# Shear-lag strain energy of a coherent film on a strip mesa

**The claim.** A coherent film on a long strip mesa of half-width $l$ has an elastic edge-transfer length $L$. With $s=l/L$, its transverse stress is reduced from the wide-film value $\sigma_0$ to

$$
\frac{\sigma_{xx}(x)}{\sigma_0}=1-\frac{\cosh(x/L)}{\cosh s},
$$

and the transverse part of the film energy is multiplied by

$$
\phi(s)=1-\frac{3\tanh s}{2s}+\frac{\operatorname{sech}^2 s}{2},\qquad \phi(s)\to\frac{2s^4}{15}\quad(s\to0).
$$

The comments below derive these formulas, the energy that stays in the film along the strip, and the energy that moves into the mesa.

## Comment 1: what is assumed

The strip runs along $y=[010]$, its width along $x=[100]$, and the film normal is $z=[001]$. The mesa occupies $-l\le x\le l$. Energies are per unit length of strip.

1. The film is linear elastic and cubic, with $C_{11}>|C_{12}|$. Its thickness $h$ is uniform and its top surface is free, so $\sigma_{zz}=0$ is taken throughout the film.
2. The in-plane misfit is equal along $x$ and $y$. The coherent strain is $f=(a_s-a_f)/a_f$, with $a_s$ and $a_f$ the unstrained substrate and film lattice constants; negative $f$ means compression.
3. The strip is long and does not relax along its length: $\varepsilon_{yy}=f$.
4. The transverse displacement $u(x)$, measured from the fully coherent wide-film position, is uniform through the film thickness. Hence $\varepsilon_{xx}=f+u'$, where the prime is $d/dx$.
5. The mesa acts as a local elastic foundation. Its top moves with the film, so the interface does not slip, and it stores the energy $ku^2/2$ per unit area, with constant $k>0$.
6. The side faces of the film are free of traction.

## Comment 2: where the plane-stress energy comes from

With no shear strain in the film, the energy density is

$$
w=\tfrac12C_{11}(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2)+C_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx}).
$$

The condition $\sigma_{zz}=\partial w/\partial\varepsilon_{zz}=0$ gives $\varepsilon_{zz}=-(C_{12}/C_{11})(\varepsilon_{xx}+\varepsilon_{yy})$. Substitution leaves

$$
w=\tfrac12A(\varepsilon_{xx}^2+\varepsilon_{yy}^2)+B\,\varepsilon_{xx}\varepsilon_{yy},
$$

$$
A=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad B=C_{12}-\frac{C_{12}^2}{C_{11}}.
$$

Define the in-plane coupling ratio

$$
\nu=\frac BA=\frac{C_{12}(C_{11}-C_{12})}{(C_{11}-C_{12})(C_{11}+C_{12})}=\frac{C_{12}}{C_{11}+C_{12}}.
$$

The transverse stress is then $\sigma_{xx}=\partial w/\partial\varepsilon_{xx}=A(\varepsilon_{xx}+\nu f)$. In the fully coherent state $\varepsilon_{xx}=f$, so

$$
\sigma_0=Mf,\qquad M=A+B=A(1+\nu),\qquad w_0=Mf^2.
$$

## Comment 3: why the edge strain is not zero

A free side face requires $\sigma_{xx}=0$, and therefore

$$
\varepsilon_{xx}(\pm l)=-\nu f .
$$

The film is still held at $\varepsilon_{yy}=f$ along the strip. For $\nu>0$ the transverse strain at the edge thus has the sign opposite to $f$. The quantity that vanishes at the edge is the stress, or equivalently the reduced strain

$$
e=\frac{\varepsilon_{xx}+\nu f}{1+\nu}=\frac{\sigma_{xx}}{M},
$$

which equals $f$ in the fully coherent state and zero at a free edge.

## Comment 4: how the differential equation and edge condition arise together

The total elastic energy is

$$
\Pi[u]=\int_{-l}^{l}\left[h\,w(f+u',f)+\tfrac12ku^2\right]dx .
$$

Vary $u$ by $\delta u$ and integrate the derivative term by parts:

$$
\delta\Pi=\bigl[h\sigma_{xx}\delta u\bigr]_{-l}^{l}+\int_{-l}^{l}\left(ku-h\sigma_{xx}'\right)\delta u\,dx .
$$

Since $\delta u$ is arbitrary inside and at the edges, both parts vanish. The edge part gives $\sigma_{xx}(\pm l)=0$, in agreement with premise 6. The interior part gives $h\sigma_{xx}'=ku$. Because $f$ is constant, $\sigma_{xx}'=Au''$, and

$$
L^2u''=u,\qquad L=\sqrt{\frac{hA}{k}} .
$$

This defines the edge-transfer length. The second-order change of $\Pi$ is $\tfrac12\int(hA\,\delta u'^2+k\,\delta u^2)\,dx$, which is positive for every nonzero $\delta u$ because $A>0$ and $k>0$. The stationary solution is therefore the unique minimum.

## Comment 5: how the hyperbolic cosine is fixed

The general solution is $u=a\sinh(x/L)+b\cosh(x/L)$. The edge condition reads $u'(\pm l)=-(1+\nu)f$. Its equal values at the two edges require $b=0$, and the value itself fixes $a$:

$$
u(x)=-(1+\nu)fL\,\frac{\sinh(x/L)}{\cosh s}.
$$

Differentiation gives

$$
\varepsilon_{xx}(x)=f\left[1-(1+\nu)\frac{\cosh(x/L)}{\cosh s}\right],
$$

and the reduced strain of Comment 3 becomes

$$
e(x)=f\left[1-\frac{\cosh(x/L)}{\cosh s}\right].
$$

Multiplication by $M$ yields the stress profile of the claim.

## Comment 6: which part of the film energy relaxes

Completing the square in $w$ with $\varepsilon_{yy}=f$ gives

$$
w=\tfrac12A(\varepsilon_{xx}+\nu f)^2+\tfrac12A(1-\nu^2)f^2 .
$$

Use $\varepsilon_{xx}+\nu f=(1+\nu)e$ and $M=A(1+\nu)$:

$$
w=Mf^2\left[\frac{1+\nu}{2}\,\frac{e^2}{f^2}+\frac{1-\nu}{2}\right].
$$

The first term is the transverse part. The second is the energy of a film stretched or compressed along $y$ and free to respond along $x$; it does not depend on $u$ and survives at every mesa width.

## Comment 7: the average of the squared profile

Put $t=x/L$. By symmetry, the mean of $e^2/f^2$ across the mesa is

$$
\phi(s)=\frac1s\int_0^s\left(1-\frac{\cosh t}{\cosh s}\right)^2dt .
$$

The integrals needed are

$$
\int_0^s\cosh t\,dt=\sinh s,\qquad
\int_0^s\cosh^2t\,dt=\frac s2+\frac{\sinh s\cosh s}{2}.
$$

Hence

$$
\phi(s)=1-\frac{2\tanh s}{s}+\frac{\operatorname{sech}^2s}{2}+\frac{\tanh s}{2s}
=1-\frac{3\tanh s}{2s}+\frac{\operatorname{sech}^2s}{2}.
$$

With the fully coherent energy $U_0=2lhMf^2$, the film energy is

$$
\boxed{\;U_{\rm film}=U_0\left[\frac{1-\nu}{2}+\frac{1+\nu}{2}\,\phi(s)\right]\;}
$$

The factor $\phi$ multiplies the transverse part, not the whole film energy.

## Comment 8: the energy that has moved into the mesa

The foundation stores

$$
U_{\rm mesa}=\frac k2\int_{-l}^{l}u^2dx
=\frac{k(1+\nu)^2f^2L^3}{\cosh^2s}\int_0^s\sinh^2t\,dt .
$$

Insert $kL^2=hA$ and $\int_0^s\sinh^2t\,dt=(\sinh s\cosh s-s)/2$:

$$
U_{\rm mesa}=U_0\,\frac{1+\nu}{2}\,\chi(s),\qquad
\chi(s)=\frac{\tanh s}{2s}-\frac{\operatorname{sech}^2s}{2}.
$$

The $\operatorname{sech}^2$ terms cancel in the sum $\phi+\chi=1-\tanh(s)/s$, so

$$
\boxed{\;U_{\rm total}=U_0\left[1-\frac{1+\nu}{2}\,\frac{\tanh s}{s}\right]\;}
$$

An energy balance between this coherent state and another state of the same film and mesa must use $U_{\rm total}$, since $U_{\rm mesa}$ is part of the minimised energy $\Pi$.

**A second route to the total.** Expanding $\Pi$ about $u=0$ gives

$$
\Pi-U_0=h\sigma_0[u(l)-u(-l)]+\tfrac12\int_{-l}^{l}(hAu'^2+ku^2)\,dx .
$$

Multiply $hAu''=ku$ by $u$ and integrate by parts. With $Au'(\pm l)=-\sigma_0$, the last integral, without its factor $\tfrac12$, equals $-h\sigma_0[u(l)-u(-l)]$. Since $u$ is odd,

$$
\Pi-U_0=h\sigma_0u(l)=-hMf^2(1+\nu)L\tanh s,
$$

which is the boxed total with $U_0=2lhMf^2$.

## Comment 9: why the narrow limit starts at fourth order

Use

$$
\tanh s=s-\frac{s^3}{3}+\frac{2s^5}{15}+O(s^7),\qquad
\operatorname{sech}^2s=1-s^2+\frac{2s^4}{3}+O(s^6).
$$

In $\phi$ the constants give $1-\tfrac32+\tfrac12=0$, and the quadratic terms give $\tfrac12-\tfrac12=0$. The next order is

$$
\phi(s)=\left(-\frac15+\frac13\right)s^4+O(s^6)=\frac{2s^4}{15}+O(s^6).
$$

The same expansions give $\chi(s)=s^2/3+O(s^4)$. Thus $\phi/\chi\to2s^2/5$: as the mesa narrows at fixed $L$, the remaining transverse energy passes mainly to the foundation. The ratio $U_{\rm film}/U_0$ tends to $(1-\nu)/2$, not to zero.

In the wide limit, $\tanh s\to1$ and $\operatorname{sech}^2s\to0$ exponentially. Then $\phi\simeq1-3/(2s)$ and $\phi+\chi\simeq1-1/s$.

## Comment 10: numbers for a Ge strip on a Si mesa

The mesa is 100 nm wide, so $l=$ 50 nm. For Ge, the compiled values of Råsander (2015) are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa. The model assumes a film thickness $h=$ 10 nm, a transfer length $L=$ 20 nm and a coherent strain $f=$ −0.04. The energies below are results of this model.

The elastic constants give $A=$ 111 GPa, $\nu=$ 0.271 and $M=$ 141 GPa. The width ratio is $s=$ 2.50. The transverse strain is −0.0317 at the centre and 0.0108 at the edges.

| Quantity | Value |
|---|---:|
| Transverse film factor $\phi$ | 0.421 |
| Foundation factor $\chi$ | 0.184 |
| Fully coherent energy $U_0$ | 1410 eV/nm |
| Film energy $U_{\rm film}$ | 892 eV/nm |
| Mesa energy $U_{\rm mesa}$ | 165 eV/nm |
| Total energy $U_{\rm total}$ | 1060 eV/nm |

The film keeps a fraction 0.632 of the fully coherent energy, while film and mesa together keep 0.749. The narrow-mesa term $2s^4/15$ would give 5.21 for $\phi$. That exceeds 1, whereas $\phi$ is the mean square of a profile lying between 0 and 1, so the narrow-mesa term cannot be used for this mesa.

How does the elastic energy divide between film and mesa as the strip is made narrower? The plot shows the three energies as fractions of $U_0$ against the mesa width, with the Ge elastic constants and $L=$ 20 nm held fixed. The film fraction falls steadily towards $(1-\nu)/2=$ 0.364, while the mesa fraction passes through a maximum near a width of 66 nm and vanishes in both limits.

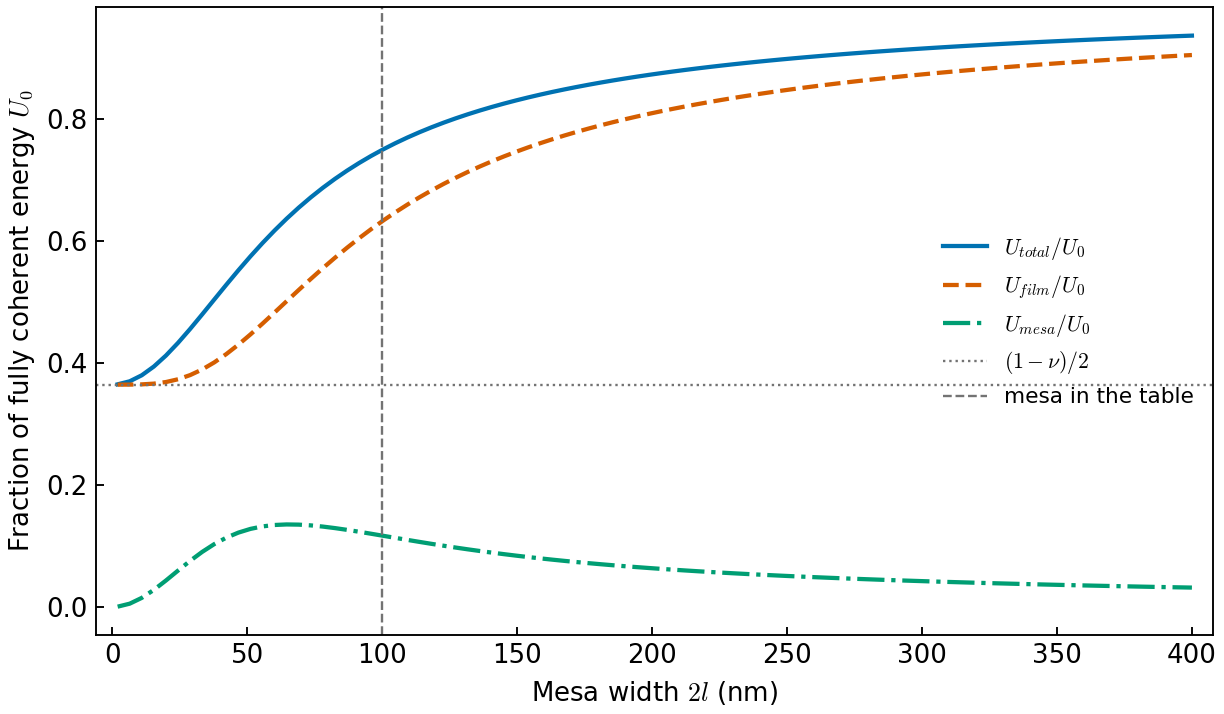

